The polaron run is done: one electron in a polar crystal, Fröhlich model, a single phonon energy $\hbar\omega = 89$ meV, inputs close to those of MgO. Feynman's trial replaces the phonon cloud by one fictitious mass $M$ on a spring. Its two parameters are $w$, the oscillation frequency with the electron held still, and $v$, the frequency with both free to move. Every pair gives an upper bound to the ground-state energy, so lower is better. I mapped the bound relative to the second-order energy, with $d = v - w$ going upwards.

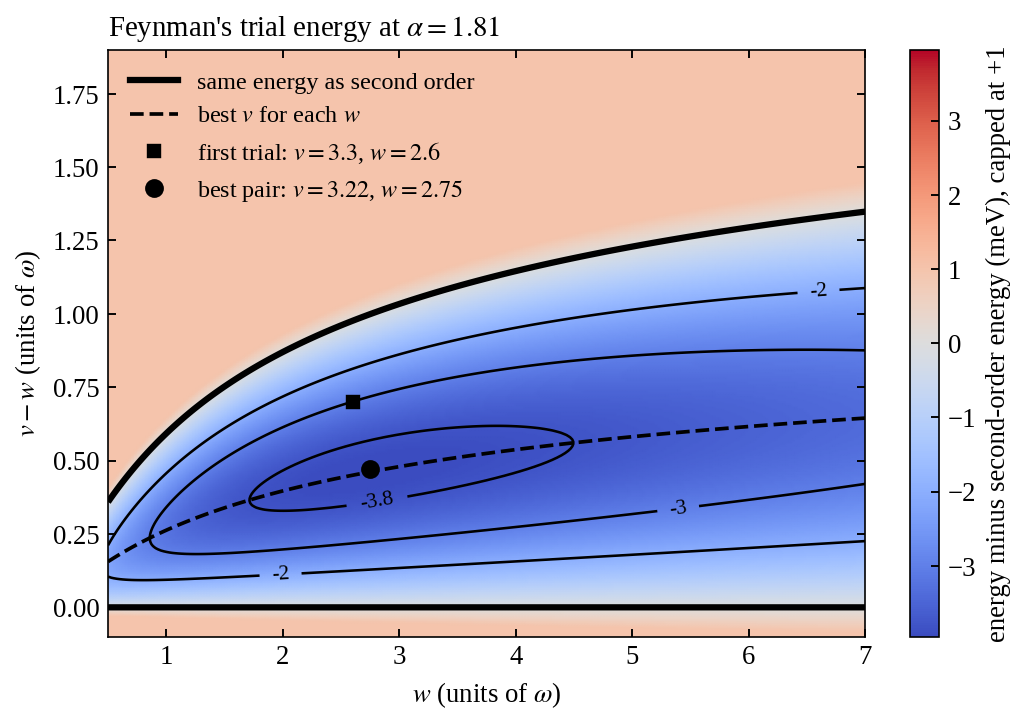

**The straight thick line.** At $d = 0$ the spring constant and the partner mass both vanish. The trial is a bare free electron, and it returns the second-order energy whatever $w$ is. So this edge is my reference: everything blue is what the partner buys.

**Just across that line.** Blue above, reddish below. The energy passes *through* zero here, so it must start out linear in $d$. A weak spring already helps, and one of the wrong sign hurts.

**The curved thick line.** Here the benefit has been used up again. The formula has a cost, $3d^2/4v$ in units of $\hbar\omega$, which is nearly quadratic for small $d$. A linear gain against a quadratic cost would make every vertical cut a parabola, with its minimum halfway between the two thick lines.

**The dashed line.** This is where the minimum really is. At $w = 4$ I read 0.54 for it and 1.15 for the curve above: a ratio of 0.47. Slide along to other $w$ and it stays somewhat below half. So the parabola is decent, but the true cut is skewed, with a gentler climb on the upper side.

**The square, as a test.** My first trial pair has $d = 0.70$. Directly below it the dashed line is at about $d_0 = 0.46$, and the valley floor there is about $-4.0$ meV. A parabola through zero at $d = 0$ with that minimum gives

$$
\Delta E \approx -4.0\left[1-\left(\frac{0.70-0.46}{0.46}\right)^2\right] \approx -2.9\ \text{meV}.
$$

Now check which contour runs through the square. The estimate is off by only about 0.1 meV, and in the direction the skew demands: a gentler upper side leaves the true energy slightly lower than the parabola.

So the vertical direction is understood. What about the other one?

**The innermost contour.** It is stretched far along $w$. The dashed line enters it near $(w, d) = (1.7, 0.37)$ and leaves near $(4.5, 0.56)$. Between those ends, following the dashed line, the energy stays within 0.2 meV of the best value. Does the trial system itself stay roughly the same too? With $m$ the electron's band mass, the partner mass is

$$
\frac{M}{m} = \left(\frac{v}{w}\right)^2 - 1 = \left(1+\frac{d}{w}\right)^2 - 1 .
$$

- Left end: $(1 + 0.37/1.7)^2 - 1 \approx 0.48$
- Right end: $(1 + 0.56/4.5)^2 - 1 \approx 0.26$

The partner loses almost half its mass, its frequency $w$ goes up by a factor of 2.6, and the energy barely registers it. A light, fast partner and a heavier, slow one do nearly the same job, provided $d$ is readjusted on the way.

That is the variational principle seen from its less comfortable side. Around the minimum, an error in the parameters enters the energy only at second order, and along this valley even the second-order coefficient is small. But $M/m$ has no minimum at the circle; it changes at first order as I walk past.

**For the next run:** a coarse search is enough for the energy, as long as it finds the valley. Anything computed *from* $v$ and $w$ needs its own convergence check. And I shouldn't read the circle's $w$ as a sharply determined frequency of the real phonon cloud: at this coupling, the energy hardly has an opinion about it.

Time and hardware: the run behind this needed 0.04 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
